# How the magnon stiffness of a fully polarised band responds

## The pole and its stiffness

Take electrons in three dimensions at zero temperature, with a band $\varepsilon_{\mathbf k}$ that is even in $\mathbf k$ and has cubic symmetry. Opposite spins repel through a contact interaction $U>0$ (energy times volume). The Hartree–Fock energies are $\varepsilon_{\mathbf k}+Un_{-\sigma}$, with occupations $f_{\mathbf k\sigma}$ and densities $n_\sigma$. The spin density $m=n_\uparrow-n_\downarrow>0$ therefore splits the bands by $\Delta=Um$.

Write $\int_{\mathbf k}=\int d^3k/(2\pi)^3$ and measure $\omega$ as an energy. All results below refer to the particle-hole ladder, a geometric series with the sum

$$\chi^{+-}=\frac{\chi_0}{1-U\chi_0},\qquad \chi_0(\mathbf q,\omega)=\int_{\mathbf k}\frac{f_{\mathbf k\uparrow}-f_{\mathbf k+\mathbf q\downarrow}}{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}+\Delta-\omega-i0}.$$

The magnon is the pole at $U\chi_0=1$. At $q=0$ we have $\chi_0=m/(\Delta-\omega)$, so $U\chi_0(0,0)=1$ and $\chi^{+-}=-m/\omega$. This is the Goldstone condition: the pole lies at zero energy.

For small $q$, shift $\mathbf k\to\mathbf k-\mathbf q$ in the spin-down term. To second order the denominators are $\Delta+y_\pm$, with

$$y_\pm=\mathbf q\cdot\nabla\varepsilon\pm\tfrac12(\mathbf q\cdot\nabla)^2\varepsilon-\omega$$

and the upper sign for spin up. For $|y_\pm|\ll\Delta$, expand $1/(\Delta+y)=1/\Delta-y/\Delta^2+y^2/\Delta^3-\dots$, counting $\omega$ as of order $q^2$. Terms odd in $\mathbf k$ cancel, and cubic symmetry replaces $q_iq_j$ by $q^2\delta_{ij}/3$. The pole condition gives $\omega=Dq^2$ with

$$D=\frac1{3m}\int_{\mathbf k}\left[(f_\uparrow+f_\downarrow)\frac{\nabla^2\varepsilon}{2}-(f_\uparrow-f_\downarrow)\frac{|\nabla\varepsilon|^2}{\Delta}\right].\tag{1}$$

## The reference state

Let $\varepsilon=bk^2$ with $b=\hbar^2/2M$, and put all electrons, of density $n$, in the spin-up band. Then $m=n$, $k_F=(6\pi^2n)^{1/3}$, and $E_F=bk_F^2$ is measured from the bottom of that band. The spin-down band stays empty if $\Delta>E_F$.

Insert $\nabla^2\varepsilon=6b$, $|\nabla\varepsilon|^2=4b\varepsilon$ and the mean occupied energy $3E_F/5$ into (1):

$$D=b\left(1-\frac45x\right),\qquad x=\frac{E_F}{\Delta}\propto\frac1{MUn^{1/3}},\qquad x<1.\tag{2}$$

In $Dq^2$, the positive term is the mean of $\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}$ over the Fermi sphere. The negative term is its variance divided by $\Delta$.

Our model has the assumed parameters $M/m_e$ = 1, $n$ = 10²¹ cm$^{-3}$ and $U$ = 0.75 eV nm$^3$. They give $E_F$ = 0.579 eV, $\Delta$ = 0.750 eV and $x_0$ = 0.772. With $b_0$ = 38.1 meV nm$^2$, the stiffness is $D_0$ = 14.6 meV nm$^2$. Each change below starts from this state.

## Change 1: double the interaction

**Predict before reading on.** Does a gap open at $q=0$? Which way does $D$ move?

*Reasoning.* The splitting doubles with $U$, so $Um/\Delta=1$ still holds and no gap opens. The mean and the variance stay fixed, but the variance is divided by a larger $\Delta$. Hence $D$ rises, while remaining below $b_0$.

*Calculation.* With $x=x_0/2$, equation (2) gives $D$ = 26.3 meV nm$^2$, a rise of 80.7 %. As $U\to\infty$, the ratio $D/D_0$ saturates at 2.61.

## Change 2: weaken the interaction until $\Delta$ approaches $E_F$

**Predict.** The cheapest single-particle spin flip takes an electron from the Fermi surface to the bottom of the spin-down band and costs $\Delta-E_F$. Does $D$ vanish together with this cost?

*Reasoning.* That flip needs $q=k_F$. At small $q$ the denominators remain near $\Delta$, so the expansion stays valid. The stiffness falls as $x$ grows, but the factor $4/5$ keeps it positive.

*Calculation.* The threshold is reached when $U$ has dropped by 22.8 %. There $D\to b_0/5$ = 7.62 meV nm$^2$, a fall of 47.7 %.

## Change 3: double the density

**Predict.** A larger Fermi sphere has a larger variance. Does the magnon soften?

*Reasoning.* The variance grows as $E_F\propto n^{2/3}$, but the splitting grows faster, as $n$. Thus $x$ falls and the magnon stiffens.

*Calculation.* With $x=2^{-1/3}x_0$ = 0.613, we find $D$ = 19.4 meV nm$^2$, a rise of 33.3 %.

## Change 4: make the electrons heavier

**Predict.** Let $M\to\lambda M$ with $\lambda>1$. Must $D$ fall?

*Reasoning.* The positive term in (2) scales as $1/\lambda$ and the negative term as $1/\lambda^2$. For a small increase of mass, the negative term loses twice as large a fraction of itself. So $D$ initially rises if that term exceeds half the positive one, that is, if $x_0>5/8$. Our model meets this condition.

*Calculation.* Put $a=4x_0/5$. Then

$$D(\lambda)=\frac{b_0}{\lambda}\left(1-\frac a\lambda\right),\qquad D(\lambda)-D_0=b_0\,\frac{(\lambda-1)\,[a-(1-a)\lambda]}{\lambda^2}.$$

The stiffness peaks at $\lambda=2a$ = 1.23 and returns to $D_0$ at $\lambda=a/(1-a)$ = 1.61. For $\lambda=5/4$ it rises by 5.8 %, whereas for $\lambda=2$ it falls by 9.7 %.

When do heavier electrons give a stiffer magnon? The plot shows $D(\lambda)$ at fixed $n$ = 10²¹ cm$^{-3}$ for three interactions: at the reference value $U$ = 0.75 eV nm$^3$, the stiffness passes through a shallow maximum and stays above $D_0$ until $\lambda$ = 1.61. At $U$ = 0.926 eV nm$^3$, where $x=5/8$ for the original mass, the maximum has moved to $\lambda=1$, and with the doubled interaction of Change 1 the stiffness falls from the start.

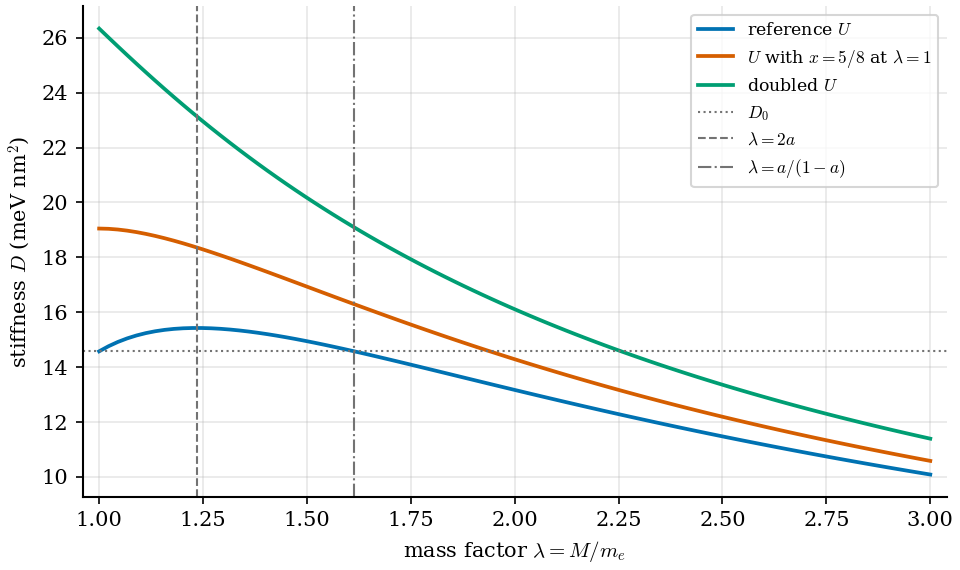

## Change 5: apply a magnetic field

Let a field $B$ couple to the spins alone, with an assumed factor $g$ = 2. It raises spin down relative to spin up by $h=g\mu_BB>0$.

**Predict.** The splitting becomes $\Delta+h$, with $\Delta=Un$ as before. Does $D$ rise, as it did in Change 1?

*Reasoning.* This time the splitting grows at fixed $U$, so $U\chi_0(0,0)=\Delta/(\Delta+h)<1$ and the pole leaves zero energy. The occupations cannot change, because the band is already fully polarised. The field therefore enters $\chi_0$ through the combination $\omega-h$, and the whole magnon branch shifts rigidly.

*Calculation.* At small $q$ the pole is

$$\omega=h+D_0q^2.$$

For $B$ = 5 T the gap is 0.579 meV, and the stiffness remains 14.6 meV nm$^2$.